\section*{Vibrational energy loss in a monolayer: dipole and impact limits}

\subsection*{1. Amplitude and premises}

A fast electron of speed $v$ crosses a two-atom honeycomb sheet at normal incidence and creates one in-plane phonon. Premises: first Born order, $T=0$, small angles, quasi-static fields. The momentum lost is $\hbar\mathbf Q$, with $\mathbf Q=(\mathbf q_\parallel,\,q_1)$, $q_1=\omega/v$ and $q=|\mathbf q_\parallel|$.

Displacements carry $\mathbf e_d\,e^{i\mathbf k\cdot\mathbf R}$, where $\mathbf R$ is the cell origin and $\mathbf k$ lies in the first zone. Moving atom $d$ by $\mathbf u$ changes the Fourier component of the total charge, in units of $e$, by $i e^{i\mathbf Q\cdot\mathbf d}\,\mathbf Q\cdot Z_d(\mathbf Q)\cdot\mathbf u$. Poisson's equation supplies $Q^{-2}$, so
\begin{equation}
F=\frac{1}{Q^{2}}\sum_d \frac{e^{-W_d}}{\sqrt{M_d}}\,e^{i\mathbf Q\cdot\mathbf d}\,\mathbf Q\cdot Z_d(\mathbf Q)\cdot\mathbf e_d^{*}.
\end{equation}
With cell area $A$ and $\eta=e^2/(4\pi\varepsilon_0\hbar v)$, the probability per incident electron is
\begin{equation}
\frac{dP}{d^2q}=\frac{4\eta^2}{A}\,\frac{\hbar}{2\omega}\,|F|^2 .
\end{equation}

Put $\mathbf e_d=e^{i\mathbf k\cdot\mathbf d}\boldsymbol\epsilon_d$. For $\mathbf q_\parallel=\mathbf k+\mathbf G$ the phase becomes $e^{i\mathbf G\cdot\mathbf d}$, which is 1 in the first zone. The model freezes $\boldsymbol\epsilon_d$ at its zone-centre form. For the optical pair, with unit vector $\mathbf n$ and reduced mass $\mu$,
\begin{equation}
\boldsymbol\epsilon_1=\sqrt{\mu/M_1}\,\mathbf n,\qquad \boldsymbol\epsilon_2=-\sqrt{\mu/M_2}\,\mathbf n .
\end{equation}

\subsection*{2. Dimensional analysis}

$\eta$ and $\hbar/(2\omega\mu A)$ are pure numbers, and $\mu|F|^2$ is a length squared. For the longitudinal optical mode in the first zone, four lengths compete with $1/q$: the range $v/\omega$, the sheet screening length $r_0$, the atomic radius $a$, and the rms displacement $u$ along $\mathbf Q$. Hence $\mu|F|^2=q_1^{-2}\,\Phi(q/q_1,\,r_0q,\,aq,\,uq)$, where $\Phi$ also depends on charges and mass ratios.

\subsection*{3. Small $Q$: dipole limit}

\textbf{Charges.} A rigid shift of a neutral sheet without free-carrier response makes no dipole, so the Born charges sum to zero. In graphene, inversion exchanges the two atoms and makes their charges equal; both vanish. In BN they are $\pm Z^*$, with B positive.

\textbf{Screening.} A sheet charge $\sigma$ has potential $\sigma/(2\varepsilon_0q)$, and a sheet susceptibility $\chi$ (a length) induces the charge $-\varepsilon_0\chi q^2\phi$. The sheet dielectric function is therefore $\varepsilon_s=1+q\chi/2$. Electrons give $\chi=2r_0$, so the screened charge is
\begin{equation}
Z_s(q)=\frac{Z^*}{1+r_0q},
\end{equation}
which tends to the full $Z^*$ as $q\to0$.

\textbf{Dispersion.} For a flat transverse frequency $\omega_0$ the lattice adds $S/(\omega_0^2-\omega^2)$ to $\chi$, with $S=Z^{*2}e^2/(\varepsilon_0\mu A)$. The zero of $\varepsilon_s$ is
\begin{equation}
\omega_L^2=\omega_0^2+\frac{Sq}{2(1+r_0q)} .
\end{equation}
Limits:
\begin{align}
r_0q\ll1:&\quad \omega_L\simeq\omega_0+\frac{Sq}{4\omega_0}\Big(1-r_0q-\frac{Sq}{8\omega_0^2}\Big),\\
r_0q\gg1:&\quad \omega_L^2\simeq\omega_0^2+\frac{S}{2r_0}\Big(1-\frac1{r_0q}\Big).
\end{align}
For graphene $S=0$, and the dipole splitting is absent.

\textbf{Intensity.} Transverse modes have $\mathbf Q\cdot\mathbf n=0$. The longitudinal mode gives
\begin{equation}
\mu|F|^2=\frac{q^2Z_s^2}{(q^2+q_1^2)^2}.
\end{equation}
A weakly damped response $\varepsilon=\varepsilon_\infty+B/(\omega_0^2-\omega^2)$ has loss area $\int_0^\infty\mathrm{Im}(-1/\varepsilon)\,d\omega=\pi B/(2\omega_L\varepsilon_\infty^2)$. With $B=qS/2$ and $\varepsilon_\infty=1+r_0q$,
\begin{equation}
\frac{d^3P}{d^2q\,d\omega}=\frac{2\eta}{\pi^2v}\,\frac{q}{(q^2+\omega^2/v^2)^2}\,\mathrm{Im}\frac{-1}{\varepsilon_s(q,\omega)} .
\end{equation}
In an isotropic bulk crystal $B$ and $\varepsilon_\infty$ do not depend on $Q$, and $|F|^2=Z^{*2}/(\varepsilon_\infty^2\mu Q^2)$. The intensity there follows $\mathrm{Im}(-1/\varepsilon)/Q^2$.

\textbf{Range.} Transforming $1/(q^2+q_1^2)$ to impact parameter $b$ gives a potential proportional to $K_0(\omega b/v)$ and an in-plane field proportional to $K_1(\omega b/v)$. The field goes as $1/b$ for $b\ll v/\omega$. For $b\gg v/\omega$ it goes as $x^{-1/2}e^{-x}(1+3/(8x))$, with $x=\omega b/v$.

\subsection*{4. Large $Q$: impact limit}

Model each atom by an electron density proportional to $e^{-r/a}$, whose normalised transform is $h=(1+a^2Q^2)^{-2}$. With atomic number $z_d$, take
\begin{equation}
Z_d(Q)=z_d-(z_d\mp Z_s)\,h ,
\end{equation}
upper sign for B, lower for N, and $Z_s=0$ for C. For $Z_s=0$ this is $z_d-f_x(Q)$, with $f_x=z_dh$ the X-ray form factor of the neutral model atom. For a neutral atom
\begin{align}
aQ\ll1:&\quad Z_d\simeq 2z_da^2Q^2\big(1-\tfrac32a^2Q^2\big),\\
aQ\gg1:&\quad Z_d\simeq z_d\big(1-(aQ)^{-4}\big).
\end{align}
The leading forms meet at $Q=1/(\sqrt2\,a)$. Without the Debye--Waller factor, the neutral-atom amplitude $Z_d/Q$ peaks where $t=1+a^2Q^2$ solves $t^2+t-4=0$:
\begin{equation}
aQ_m=\sqrt{(\sqrt{17}-3)/2}.
\end{equation}
Taking $2W=Q^2u^2$ for every atom, the intensity is cut off at $Q\sim1/u$; for $uQ\ll1$ the leading correction factor is $1-u^2Q^2$.

\subsection*{5. Crossovers}

In the first zone, for the BN longitudinal optical mode,
\begin{equation}
\mu|F|^2=\frac{q^2e^{-q^2u^2}}{(q^2+q_1^2)^2}\big[Z_sh-(1-h)D\big]^2,\quad
D=\mu\Big(\frac{7}{M_N}-\frac{5}{M_B}\Big).
\end{equation}
Here $Q$ is replaced by $q$ in $h$ and $W$. Since $D>0$, the dipole and impact terms interfere destructively. For $q_1\ll1/r_0\ll1/a$ and $uq\ll1$:
\begin{align}
q\ll q_1:&\quad \frac{Z^{*2}q^2}{q_1^4}\Big(1-\frac{2q^2}{q_1^2}-2r_0q\Big),\\
q_1\ll q\ll \frac1{r_0}:&\quad \frac{Z^{*2}}{q^2}\Big(1-\frac{2q_1^2}{q^2}-2r_0q\Big),\\
\frac1{r_0}\ll q\ll\frac1a:&\quad \frac{Z^{*2}}{r_0^2q^4}\Big(1-\frac{2}{r_0q}-4a^2q^2-\frac{2q^3}{q_c^3}\Big).
\end{align}
These lines keep the corrections from the neighbouring crossovers; the last also needs $q\ll q_c$, where
\begin{equation}
q_c^3=\frac{Z^*}{2a^2r_0D}.
\end{equation}

For graphene $D=0$ and $Z_s=0$, so the frozen optical modes are dark throughout the first zone. On the first shell of $\mathbf G$, $|\mathbf G|=4\pi/(\sqrt3\,a_L)$ for lattice constant $a_L$, the two atoms differ in phase by $\pm2\pi/3$. Summed over both polarisations, as $\mathbf k\to0$,
\begin{equation}
|F|^2=\frac{\mu e^{-2W}}{G^2}\,(p^2+s^2+ps),\qquad p=\frac{Z_1}{M_1},\quad s=\frac{Z_2}{M_2}.
\end{equation}
For graphene this is $3Z_C^2e^{-2W}/(2M_CG^2)$: the impact term makes the optical modes visible.

\textbf{Integrated dipole loss.} Set $h=1$, $W=0$ and $\omega=\omega_0$ in the prefactor and in $q_1$. With $s_0=r_0q_1\ll1$,
\begin{equation}
P=\frac{8\pi\eta^2}{A}\,\frac{\hbar Z^{*2}}{2\omega_0\mu}\Big[\ln\frac1{s_0}-\frac32+\frac{3\pi}{2}s_0\Big].
\end{equation}
The logarithm comes from $q_1<q<1/r_0$. The constant and the linear term follow from expanding $\int_0^\infty x^3(1+x^2)^{-2}(1+s_0x)^{-2}dx$.

\subsection*{6. Numbers}

Beam energy: 30000 eV. Masses: B 10.81, N 14.007, C 12.011 amu. Assumed for both model sheets: $a_L=$ 0.25 nm, $\hbar\omega_0=$ 180 meV, $a=$ 0.025 nm, $u=$ 0.005 nm. Assumed for BN: $Z^*=$ 2.5, $r_0=$ 1 nm. All prefactors and $q_1$ use $\omega_0$.

$q$ runs towards the zone corner in the plot of $\mu|F|^2$ for the BN longitudinal optical mode, with the beam energy fixed at 30000 eV, $\hbar\omega_0=$ 180 meV, $Z^*=$ 2.5, $r_0=$ 1 nm, $a=$ 0.025 nm and $u=$ 0.005 nm. The full result rises as $q^2$, peaks near $q_1$, then falls as $q^{-2}$ and, beyond $1/r_0$, more steeply; the joined leading forms of the three regimes meet at $q_1$ and $1/r_0$. Near the zone corner the full result drops well below the $q^{-4}$ form, as the form factor and the opposing impact term reduce the dipole amplitude.

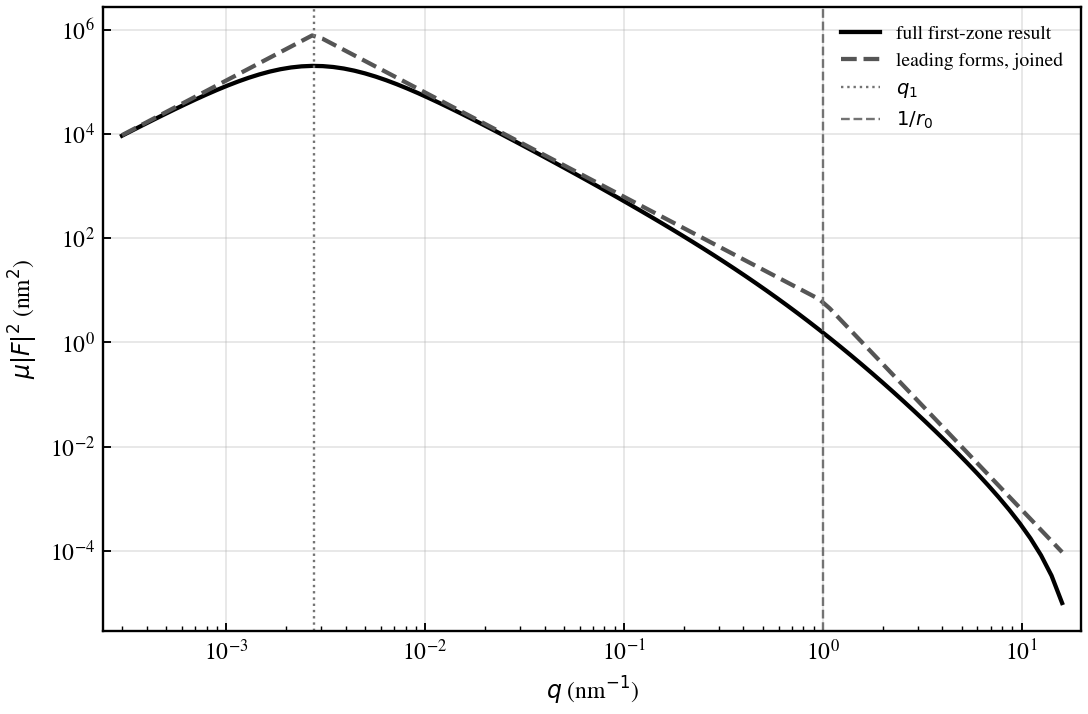

\begin{itemize}
\item Beam: $v/c=$ 0.328, $\eta=$ 0.0222.
\item Range: $v/\omega_0=$ 360 nm, so $q_1=$ 0.00278 nm$^{-1}$.
\item Screening crossover: $1/r_0=$ 1.00 nm$^{-1}$. The BN branch rises from 180 meV towards 199 meV.
\item Dipole--impact scale: $q_c=$ 20.7 nm$^{-1}$, beyond the zone corner at 16.8 nm$^{-1}$. The dipole term is the larger one throughout the model's first zone.
\item Impact maximum: $Q_m=$ 30.0 nm$^{-1}$; first shell: $G=$ 29.0 nm$^{-1}$; Debye--Waller scale: $1/u=$ 200 nm$^{-1}$.
\item Integrated BN dipole loss: $10^6P=$ 120.
\end{itemize}

Let $\Lambda=\log_{10}$ of $|F|^2$ relative to the graphene optical pair at $G$.

\begin{tabular}{llll}
$q$ (nm$^{-1}$) & BN $\hbar\omega_L$ (meV) & BN $\Lambda$ & graphene optical\\
\hline
0.1 & 182 & 4.70 & dark\\
1 & 190 & 2.18 & dark\\
10 & 197 & -1.53 & dark\\
$G$ & pair at $\mathbf k\to0$ & -0.02 & $\Lambda=0$
\end{tabular}

At $G$ the model BN-to-graphene intensity ratio is 0.945: the polar contrast of the first zone has gone, and nuclear charges, form factors and masses set the signal.